# Do broken bonds follow Poisson statistics if the released hydrogen cannot leave?

## Question

I am modelling bias-temperature stress in one small FinFET. Each damage event breaks a hydrogen-passivated interface bond and leaves one broken bond plus one free H atom. The hydrogen is confined: none escapes, none enters, none pairs up into H₂, and there is no free hydrogen before stress.

I take an assumed constant pair creation rate $g$ = 0.16 s⁻¹ for the whole device. Any free H can repassivate any broken bond, with an assumed rate $c$ = 0.1 s⁻¹ for each such combination. My model device fails when four or more bonds are broken at once.

After long stress, what are the mean and variance of the number $n$ of broken bonds, and how likely is failure? Can I use a Poisson distribution?

## Answer

No. In your closed reservoir the number of free H atoms equals $n$, so the repassivation rate is $cn^2$, and this makes the distribution narrower than a Poisson distribution. With $q=g/c$, which is 1.60 here, the stationary law is

$$P(n)=\frac{1}{I_0(2\sqrt q)}\,\frac{q^n}{(n!)^2},$$

where $I_\nu$ is the modified Bessel function of the first kind. Below, $\langle\cdot\rangle$ is an average over an ensemble of devices with the same $g$ and $c$, and $m=\langle n\rangle$.

### A wrong attempt

> **This attempt is wrong, and so is its answer.**
>
> Bonds break at random at the rate $g$. A broken bond is repassivated at a rate proportional to the amount of free hydrogen. On average there are $\lambda$ free H atoms, so each broken bond heals at the rate $c\lambda$, and the total healing rate is
>
> $$r(n)=c\lambda n .$$
>
> In the stationary state the flow from $n-1$ to $n$ equals the flow back:
>
> $$gP(n-1)=c\lambda n\,P(n).$$
>
> Repeated use gives a Poisson distribution with mean $g/(c\lambda)$. Since broken bonds and free H atoms are equally numerous, this mean must be $\lambda$ itself. Hence $\lambda^2=g/c$ and
>
> $$P(n)=e^{-\lambda}\frac{\lambda^n}{n!},\qquad \lambda=\sqrt q,\qquad \text{variance}=\text{mean}=\sqrt q .$$
>
> For the FinFET, the mean and the variance are both 1.26, and the failure probability is 0.0397.

### The symptom

Put this answer back into the process you described. Each creation event raises $n$ by one and each repassivation lowers it by one. There are $n$ broken bonds and $n$ free H atoms, hence $n^2$ combinations, so

$$\frac{d\langle n\rangle}{dt}=g-c\langle n^2\rangle .$$

A stationary distribution must therefore satisfy $\langle n^2\rangle=q$. A Poisson distribution with mean $\sqrt q$ has

$$\langle n^2\rangle=\lambda^2+\lambda=q+\sqrt q,$$

which gives

$$\frac{d\langle n\rangle}{dt}=-c\sqrt q\neq 0 .$$

The supposedly stationary distribution drifts. In your device it would have a mean repassivation rate of 0.286 s⁻¹ against a creation rate of 0.16 s⁻¹.

### The faulty line

The faulty line is $r(n)=c\lambda n$. It replaces the number of free H atoms by its average while the number of broken bonds still fluctuates. In the closed reservoir these two numbers are equal in every device at every moment, not just on average.

The state $n=0$ shows the contradiction: the attempt assigns $\lambda$ free H atoms to a device that has no broken bond, and so has no free hydrogen at that moment. At $n=2$ the correct healing rate is $4c$, whereas the attempt uses $2c\lambda$.

The Poisson algebra itself is sound, but it solves another problem. If a reservoir held the number of free H atoms at a fixed value $h$, the healing rate would be $chn$ and $n$ would be Poisson distributed with mean $g/(ch)$.

### The mended derivation

**Stationary law.** Replace the faulty line by

$$r(n)=cn^2 .$$

Define the net probability flow from $n-1$ to $n$ as

$$J_n=gP(n-1)-cn^2P(n),\qquad n\ge 1,$$

and set $J_0=0$, because $n$ cannot be negative. Probability is conserved, so

$$\frac{dP(n)}{dt}=J_n-J_{n+1}.$$

In the stationary state $J_{n+1}=J_n$ for every $n$. Starting from $J_0=0$, all flows vanish, and

$$P(n)=\frac{q}{n^2}P(n-1)\quad\Longrightarrow\quad P(n)=P(0)\frac{q^n}{(n!)^2}.$$

The square of the factorial comes from the two equal numbers in the healing rate. The series

$$I_0(z)=\sum_{n=0}^{\infty}\frac{(z/2)^{2n}}{(n!)^2}$$

with $z=2\sqrt q$ fixes the normalisation, $P(0)=1/I_0(2\sqrt q)$.

**Mean.** Let $Z(q)=I_0(2\sqrt q)$. Applying $q\,d/dq$ to the series multiplies each term by $n$. With $I_0'(z)=I_1(z)$ this gives

$$m=\frac{q}{Z}\frac{dZ}{dq}=\sqrt q\,\frac{I_1(2\sqrt q)}{I_0(2\sqrt q)} .$$

**Variance.** Summing $cn^2P(n)=gP(n-1)$ over $n\ge1$ gives $\langle n^2\rangle=q$, the balance that the Poisson answer failed. Therefore

$$\sigma^2=q-m^2 .$$

**Proof that the variance is below the mean.** Divide $n^2P(n)=qP(n-1)$ by $n$ and sum over $n\ge1$:

$$m=q\left\langle\frac{1}{n+1}\right\rangle>\frac{q}{m+1}.$$

The inequality is Jensen's: $1/(x+1)$ is strictly convex for $x\ge0$, and $n$ takes more than one value. Hence $q<m^2+m$, and so

$$\sigma^2=q-m^2<m\qquad\text{for every } q>0 .$$

**Small $q$.** Expanding the series gives

$$m=q-\frac{q^2}{2}+\dots,\qquad \frac{\sigma^2}{m}=1-\frac q2+\dots$$

The ratio tends to the Poisson value 1 as $q\to0$. In that limit the states $n=0$ and $n=1$ carry all the probability to first order in $q$.

**Large $q$.** From $I_1(z)/I_0(z)=1-1/(2z)+O(z^{-2})$ with $z=2\sqrt q$,

$$m=\sqrt q-\frac14+O(q^{-1/2}),\qquad \sigma^2=\frac{\sqrt q}{2}+O(1),$$

so that

$$\frac{\sigma^2}{m}\longrightarrow\frac12 .$$

**Where the one half comes from.** For large $q$, linearise about $n=\sqrt q$ and write $\delta=n-\sqrt q$. The drift $g-cn^2$ becomes $-\kappa\delta$ with $\kappa=2c\sqrt q$. Steps up and steps down each occur at a rate close to $g$, so to leading order

$$\frac{d\langle\delta^2\rangle}{dt}=-2\kappa\langle\delta^2\rangle+2g,$$

whose stationary value is $g/\kappa=\sqrt q/2$. The faulty healing rate $c\lambda n$ has the same step rates but $\kappa=c\sqrt q$, which gives $\sqrt q$. An extra broken bond brings an extra free H atom with it, and the pair doubles the restoring rate.

Compared with a Poisson distribution, whose variance equals its mean at every $q$, the closed reservoir has a ratio $\sigma^2/m$ that falls from near 1 at small $q$ to near 1/2 at large $q$. The plot shows this ratio against $q=g/c$, the only parameter of the stationary law. At your FinFET's $q$ of 1.60 the ratio is 0.675, already closer to 1/2 than to 1.

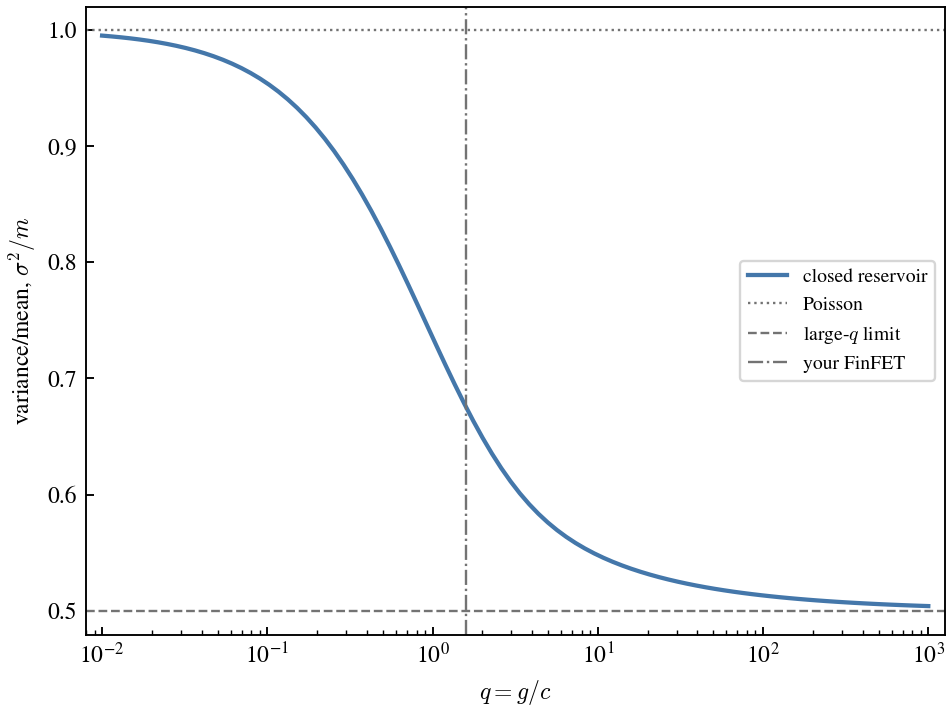

### The size of the error in your FinFET

The correct mean is 0.972, close to one broken bond. The failure probability follows by subtracting the first four terms:

$$P(n\ge4)=1-\frac{1+q+q^2/4+q^3/36}{I_0(2\sqrt q)} .$$

The last column of the table is a Poisson distribution given the correct mean $m$. It separates the error in the shape from the error in the mean.

| Quantity | Correct law | Wrong attempt | Poisson with correct mean |
|---|---:|---:|---:|
| Mean | 0.972 | 1.26 | 0.972 |
| Variance | 0.656 | 1.26 | 0.972 |
| Variance/mean | 0.675 | 1 | 1 |
| $P(0)$ | 0.297 | 0.282 | 0.378 |
| $P(n\ge4)$ | 0.00361 | 0.0397 | 0.0173 |

The wrong attempt overstates the variance by a factor of 1.93. This factor is a product:

$$\frac{\sqrt q}{\sigma^2}=\frac{\sqrt q}{m}\cdot\frac{m}{\sigma^2}.$$

The first factor, 1.30, comes from the wrong mean. The second, 1.48, comes from the Poisson relation between variance and mean.

The failure probability suffers more: the attempt overstates it by a factor of 11.0. Correcting the mean while keeping the Poisson shape still leaves a factor of 4.80. That distribution puts too much weight at both ends, on undamaged devices and on failed ones.

These numbers belong to the model with your assumed $g$ and $c$. The stationary law itself rests on four premises: a constant creation rate, one free H atom for each broken bond, no loss or gain of hydrogen, and equal access of every free H atom to every broken bond.